\section*{Electron mass from number fluctuations: an inverse problem}

\subsection*{Model and data}
We model the conduction electrons of n-type germanium as a uniform, non-interacting, three-dimensional Fermi gas in grand-canonical equilibrium. It has an assumed $g=8$ equivalent spin and valley species, each with energy $\varepsilon=\hbar^2k^2/2m$ above the band edge. The number $N$ in a cell of volume $V$ has mean $nV$ and variance $R\,nV$.

These readings at $T=300$~K are made for the exercise:
\begin{center}
\begin{tabular}{ccc}
Sample & $n$ (cm$^{-3}$) & $R$\\ \hline
1 & 1.00 × 10¹⁸ & 0.966\\
2 & 1.00 × 10¹⁹ & 0.752\\
3 & 1.00 × 10²⁰ & 0.264
\end{tabular}
\end{center}
The independent relative standard errors are $s_n=1\%$ for each density, $s_R=0.5\%$ for each $R$, and $s_T=0.5\%$ for the shared temperature. Find each reduced chemical potential $\eta=\mu/k_BT$, the mass $m$, and their errors.

\subsection*{Forward problem}
With $x=\varepsilon/k_BT$ and occupation $p=1/(e^{x-\eta}+1)$, Wick's theorem gives
\begin{equation}
\mathrm{Var}\,N=nV-g\int_V\!\int_V|G(\mathbf r-\mathbf r')|^2\,d^3r\,d^3r',\qquad
G(\mathbf r)=\int\!\frac{d^3k}{(2\pi)^3}\,p\,e^{i\mathbf k\cdot\mathbf r}.
\end{equation}
Take the cell much larger in every direction than the correlation length, the range of $G$. One integral then extends over all space, and Parseval's theorem yields $\mathrm{Var}\,N=gV\int p(1-p)\,d^3k/(2\pi)^3$. Define, with $z=e^\eta$,
\begin{equation}
f_\nu(z)=\frac{1}{\Gamma(\nu)}\int_0^\infty x^{\nu-1}p\,dx\quad(\nu>0),\qquad f_{\nu-1}=\frac{\partial f_\nu}{\partial\eta}.
\end{equation}
Since $p(1-p)=\partial p/\partial\eta$,
\begin{equation}\label{eq:forward}
n=g\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{3/2}f_{3/2},\qquad
R=nk_BT\kappa_T=\frac{f_{1/2}}{f_{3/2}},
\end{equation}
where $\kappa_T=n^{-2}(\partial n/\partial\mu)_T$ is the compressibility. For uncondensed bosons, $p=1/(e^{x-\eta}-1)$ and $p(1+p)$ replaces $p(1-p)$. Then $R=g_{1/2}/g_{3/2}$ with $g_\nu=\sum_{l\ge1}z^l/l^\nu$, which diverges as $z\to1$ because $g_{1/2}$ diverges while $g_{3/2}$ converges.

\subsection*{Inversion}
For $z\ll1$, $f_\nu\simeq z-z^2/2^\nu$ gives $R\simeq1-z/2^{3/2}$. For $\eta\gg1$, $f_\nu\simeq\eta^\nu/\Gamma(\nu+1)$ gives $R\simeq3/(2\eta)\simeq3T/(2T_F)$, with $k_BT_F$ the Fermi energy.

Averaging with weight $x^{1/2}p$, we have $R=\frac12\langle1/x\rangle$ and $dR/d\eta=\frac12\mathrm{Cov}(1/x,\,1-p)$. This is negative because $1/x$ falls with $x$ while $1-p$ rises. Each $R$ between 0 and 1 therefore fixes one $\eta$, and \eqref{eq:forward} gives
\begin{equation}\label{eq:mass}
m=\frac{2\pi\hbar^2}{k_BT}\left(\frac{n}{g f_{3/2}}\right)^{2/3}.
\end{equation}

\subsection*{Error propagation}
Put $Q=f_{-1/2}/f_{1/2}$. Then $d\ln f_{3/2}/d\eta=R$ and $d\ln R/d\eta=Q-R$. To first order, $\delta\eta=-\delta\ln R/(R-Q)$, and \eqref{eq:mass} gives
\begin{equation}
\delta\ln m=\tfrac23\,\delta\ln n-\delta\ln T+A\,\delta\ln R,\qquad A=\frac{2R}{3(R-Q)}.
\end{equation}
The limits above give $A\simeq2^{5/2}/(3z)$ for $z\ll1$ and $A\to1$ for $\eta\to\infty$: as the variance approaches its Poisson value, it loses sensitivity to the mass. Apart from the shared temperature error, each mass has relative error $s=[(2s_n/3)^2+(As_R)^2]^{1/2}$.

\subsection*{Solution}
With $m_e$ the free-electron mass:
\begin{center}
\begin{tabular}{ccccc}
Sample & $\eta$ & $A$ & $m/m_e$ & $s$ (\%)\\ \hline
1 & $-2.27\pm0.15$ & 19.7 & 0.215 & 9.9\\
2 & $0.29\pm0.03$ & 2.76 & 0.221 & 1.5\\
3 & $5.34\pm0.03$ & 1.08 & 0.219 & 0.86
\end{tabular}
\end{center}
The chemical potential enters the band between samples 1 and 2. Averaging $\ln m$ with weights $s^{-2}$ gives $\chi^2=0.33$ for two degrees of freedom, consistent with a single mass. The temperature error shifts every $\ln m$ equally, so it enters once: the mean has relative error $[(\sum s^{-2})^{-1}+s_T^2]^{1/2}$. Hence
\begin{equation}
m=(0.220\pm0.002)\,m_e,
\end{equation}
with sample 3 carrying 76\% of the weight. The data fix the product $gm^{3/2}$, so this mass belongs to the model with its assumed $g$.

The ratio $R=f_{1/2}/f_{3/2}$ is plotted against $\eta$, the only variable on which it depends, with the three readings placed at their inferred $\eta$. The curve falls monotonically from the Poisson value 1, so each reading fixes one $\eta$. Sample 1 lies on the nearly flat part, where the 0.5\% error in $R$ leaves $\eta$ uncertain by 0.15, against 0.03 for sample 3; this is why it says little about the mass.

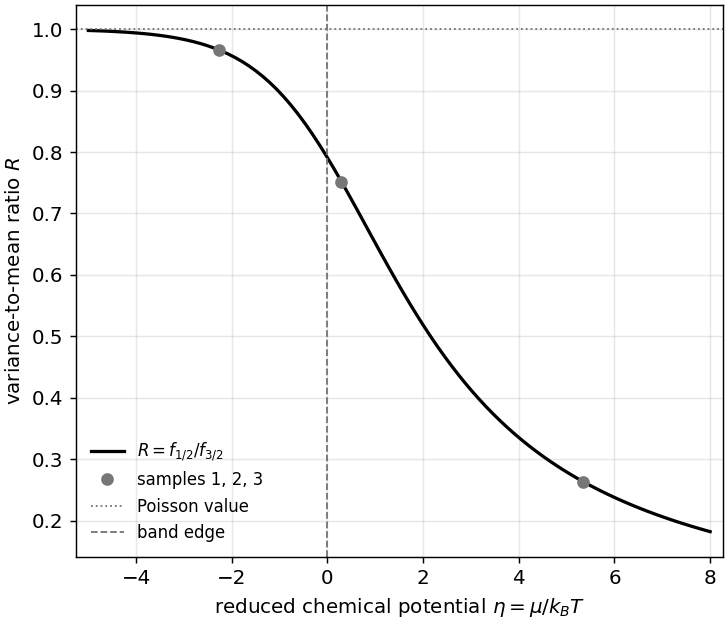

